# The endpoint law for fly's-eye illumination uniformity

A fly's-eye integrator cuts a beam into strips and lays all the strips on top of one another in the illuminated field. For a fixed smooth beam profile and $N$ lenslets, the nonuniformity terms of order $1/N$ and $1/N^2$ are fixed by the values and slopes of the profile at the two edges of the lenslet array. The derivation below gives these terms and a bound on everything that remains.

## Premises and conventions

Take one transverse direction and sum the power over the other.

1. **Coordinates.** The position $s$ across the array runs from 0 to 1, in units of the array width. The position $x$ across the illuminated field runs from 0 to 1, in units of the field width.
2. **Profile.** The intensity on the array is $f(s)$, scaled so that $\int_0^1 f(s)\,ds=1$. It has three continuous derivatives on $[0,1]$, one-sided at the ends.
3. **Lenslets.** There are $N$ equal, adjacent lenslets, numbered $k=0,1,\dots,N-1$. Each maps its strip linearly onto the whole field, without loss and with the same orientation. The direction of $x$ is chosen so that $x$ grows with $s$ inside each strip.
4. **Incoherence.** Light from different lenslets does not interfere, so intensities add.

## Step 1: From the profile to the field

Lenslet $k$ covers $k/N\le s\le (k+1)/N$. By premise 3, the field point $x$ receives light from

$$s=\frac{k+x}{N}.$$

A strip element $ds$ carries the power $f(s)\,ds$ and spreads it over $dx=N\,ds$. Its contribution to the field intensity is therefore $f(s)/N$. Adding the contributions gives

$$U(x)=\frac1N\sum_{k=0}^{N-1} f\!\left(\frac{k+x}{N}\right).$$

## Step 2: Two properties of the superposition

For any continuous function $g$ on $[0,1]$, write

$$S[g](x)=\frac1N\sum_{k=0}^{N-1} g\!\left(\frac{k+x}{N}\right),$$

so that $U=S[f]$.

**The mean is preserved.** Substituting $s=(k+x)/N$ in each term turns the integral over the field into a sum of integrals over adjacent strips:

$$\int_0^1 S[g]\,dx=\sum_{k=0}^{N-1}\int_{k/N}^{(k+1)/N} g(s)\,ds=\int_0^1 g(s)\,ds.$$

**Each derivative brings a factor $1/N$.** If $g$ is continuously differentiable, the chain rule gives

$$\frac{d}{dx}S[g]=\frac1N S[g'].$$

Applying the second property repeatedly to $U$ yields

$$U'=\frac{S[f']}{N},\qquad U''=\frac{S[f'']}{N^2},\qquad U'''=\frac{S[f''']}{N^3}.$$

The first property, with the fundamental theorem of calculus, then gives three means:

$$\int_0^1 U\,dx=1,$$

$$\int_0^1 U'\,dx=\frac{f(1)-f(0)}{N}\equiv a,$$

$$\int_0^1 U''\,dx=\frac{f'(1)-f'(0)}{N^2}\equiv b.$$

This is where the beam edges enter: the mean of a derivative is a difference of endpoint values.

## Step 3: The quadratic with the same means

Seek a quadratic $P(x)$ for which $P$, $P'$ and $P''$ have the means $1$, $a$ and $b$.

- Since $P''$ is constant, $P''=b$.
- Integrating once gives $P'=a+b(x-\tfrac12)$. The constant is fixed by the mean $a$, because $x-\tfrac12$ has zero mean.
- Integrating again gives $P=C+a(x-\tfrac12)+\tfrac b2(x^2-x)$, with a constant $C$. The mean of $x^2-x$ is $\tfrac13-\tfrac12=-\tfrac16$, so a mean of 1 requires $C=1+b/12$.

Hence

$$P(x)=1+a\left(x-\tfrac12\right)+\frac b2\left(x^2-x+\tfrac16\right).$$

## Step 4: A bound on the remainder

Let $r=U-P$. By construction $r$, $r'$ and $r''$ all have zero mean. Since $P'''=0$, the third derivative is $r'''=U'''$. Let $M_3$ be an upper bound of $|f'''|$ on $[0,1]$. The average $S[f''']$ cannot exceed $M_3$ in magnitude, so

$$|r'''(x)|\le\frac{M_3}{N^3}.$$

To pass from a derivative to its function, let $h$ be continuously differentiable with zero mean and $|h'|\le M$. Then $h(x)=\int_0^1[h(x)-h(y)]\,dy$, and the mean value theorem gives

$$|h(x)|\le M\int_0^1|x-y|\,dy=M\left[\tfrac12-x(1-x)\right]\le\frac M2 .$$

Apply this to $h=r''$, then to $h=r'$, then to $h=r$. Each application halves the bound:

$$|r''|\le\frac{M_3}{2N^3},\qquad |r'|\le\frac{M_3}{4N^3},\qquad |r|\le\frac{M_3}{8N^3}.$$

## Result

Inserting $a$ and $b$ gives the endpoint law:

$$\boxed{U(x)=1+\frac{f(1)-f(0)}{N}\left(x-\tfrac12\right)+\frac{f'(1)-f'(0)}{2N^2}\left(x^2-x+\tfrac16\right)+r(x)}$$

$$|r(x)|\le\frac{M_3}{8N^3}.$$

For a fixed profile, the remainder falls at least as fast as $1/N^3$ when $N$ grows.

## What the terms mean

**The first term is a tilt.** It comes from unequal intensities at the two array edges. The quadratic term has equal values at $x=0$ and $x=1$, so it does not contribute to the edge-to-edge difference. The remainder does not contribute either, because $r'$ has zero mean. Therefore

$$U(1)-U(0)=\frac{f(1)-f(0)}{N}$$

holds without a remainder. The sum shows the same thing directly: in $U(1)-U(0)$ all interior samples cancel in pairs.

**The second term is a bow.** It comes from unequal slopes at the two edges. For a profile symmetric about $s=\tfrac12$, the edge intensities are equal and the tilt vanishes. The edge slopes are then opposite, and the bow remains unless they are zero.

**The interior enters through the remainder.** Two profiles with equal edge values and equal edge slopes share the same $P(x)$, whatever their interiors. Their fields can differ through $r(x)$, and this difference is small when $M_3/N^3$ is small. A ripple matched to the lenslet pitch shows why this condition matters. For

$$f(s)=1+\varepsilon\cos(2\pi N s),\qquad 0<\varepsilon<1,$$

every lenslet sees the same phase of the ripple, and $U(x)=1+\varepsilon\cos(2\pi x)$. Both endpoint differences are zero, yet the ripple reaches the field undiminished. Here the profile changes with $N$: $M_3=\varepsilon(2\pi N)^3$, so the bound equals $\pi^3\varepsilon$ and does not fall with $N$.

## Numerical illustration: a displaced ArF beam

An ArF laser beam falls on 20 lenslets and is displaced by 5 percent of its width towards $s=1$. As a model, take a Gaussian beam whose full width $D$, measured between the points at $e^{-2}$ of the peak intensity, is an assumed 1.25 array widths. The array clips the tails, and the transmitted part is scaled to unit mean:

$$f(s)=\frac1Z\exp\left[-\frac{8(s-s_0)^2}{D^2}\right],\qquad s_0=\tfrac12+\delta .$$

The displacement is $\delta=$ 0.0625 array widths. The normalisation is

$$Z=\frac{D\sqrt{\pi}}{4\sqrt2}\left[\operatorname{erf}\frac{\sqrt8\,(1-s_0)}{D}+\operatorname{erf}\frac{\sqrt8\,s_0}{D}\right],$$

which gives $Z=$ 0.6919.

**Edge data.** Differentiation gives $f'(s)=-16(s-s_0)f(s)/D^2$. The edge values are:

| Quantity | At $s=0$ | At $s=1$ |
|---|---:|---:|
| $f$ | 0.2860 | 0.5424 |
| $f'$ | 1.647 | −2.430 |

**Tilt.** Because $(1-s_0)^2=\tfrac14-\delta+\delta^2$ and $s_0^2=\tfrac14+\delta+\delta^2$, the edge difference takes the closed form

$$a=\frac{f(1)-f(0)}{N}=\frac{2}{NZ}\exp\left[-\frac{2+8\delta^2}{D^2}\right]\sinh\frac{8\delta}{D^2}.$$

It vanishes for $\delta=0$ and has the sign of $\delta$. Here it amounts to 1.28 percent of the mean intensity, with the brighter edge at $x=1$.

**Bow.** The slope difference gives $b=$ −0.0102. Between its ends and its centre, the bow term changes by $|b|/8$, or 0.127 percent of the mean.

**Remainder.** With $z=4(s-s_0)/D$, the third derivative is

$$f'''(s)=\frac{64}{D^3Z}(3z-z^3)e^{-z^2/2}.$$

Its stationary points satisfy $z^4-6z^2+3=0$, so $z^2=3\pm\sqrt6$. The magnitude of $(3z-z^3)e^{-z^2/2}$ is 1.38 for the minus sign and 0.375 for the plus sign. Since the function vanishes at infinity, the first value is its maximum. This gives $M_3=$ 65.4 and $|r|\le$ 0.00102.

**Where the extremes lie.** The slope of the field is $U'=a+b(x-\tfrac12)+r'$, so

$$U'\ge a-\frac{|b|}2-\frac{M_3}{4N^3}.$$

The right side is 0.00568, which is positive. The intensity thus rises steadily from $x=0$ to $x=1$, and its full range equals the tilt $a$.

**Check against the sum.** The next table compares the sum over all lenslets with the endpoint law without $r$:

| $x$ | Sum over lenslets | Endpoint law |
|---:|---:|---:|
| 0 | 0.992740 | 0.992740 |
| 1/4 | 0.996900 | 0.996901 |
| 1/2 | 1.000425 | 1.000425 |
| 3/4 | 1.003312 | 1.003311 |
| 1 | 1.005561 | 1.005561 |

The largest difference at these five points is 1.2 × 10⁻⁶, which lies within the bound on $r$.

Step 3, the quadratic with the same means, is illustrated by plotting $P(x)-1$ for the displaced beam with $N=$ 20, a displacement of 5 percent of the beam width and $D=$ 1.25 array widths, together with the tilt alone and the five sums from the table. The bow lifts the centre above the tilt line and lowers both ends, and the sums lie on the resulting curve.

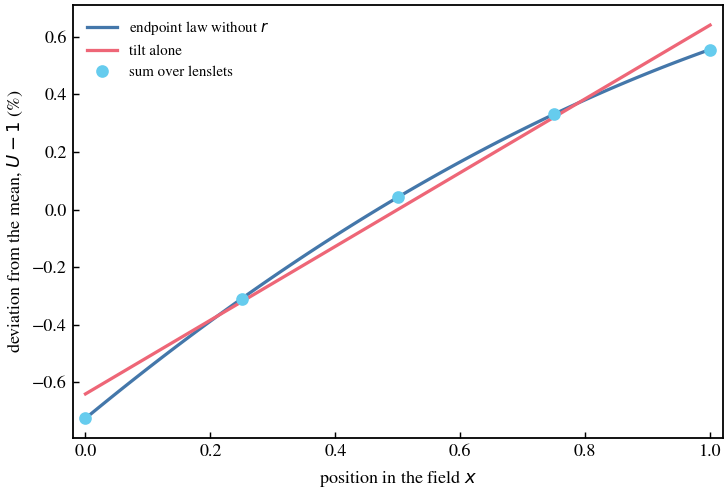

With nonuniformity defined as $(U_{\max}-U_{\min})/(U_{\max}+U_{\min})$, the displaced model beam gives **0.642 percent**.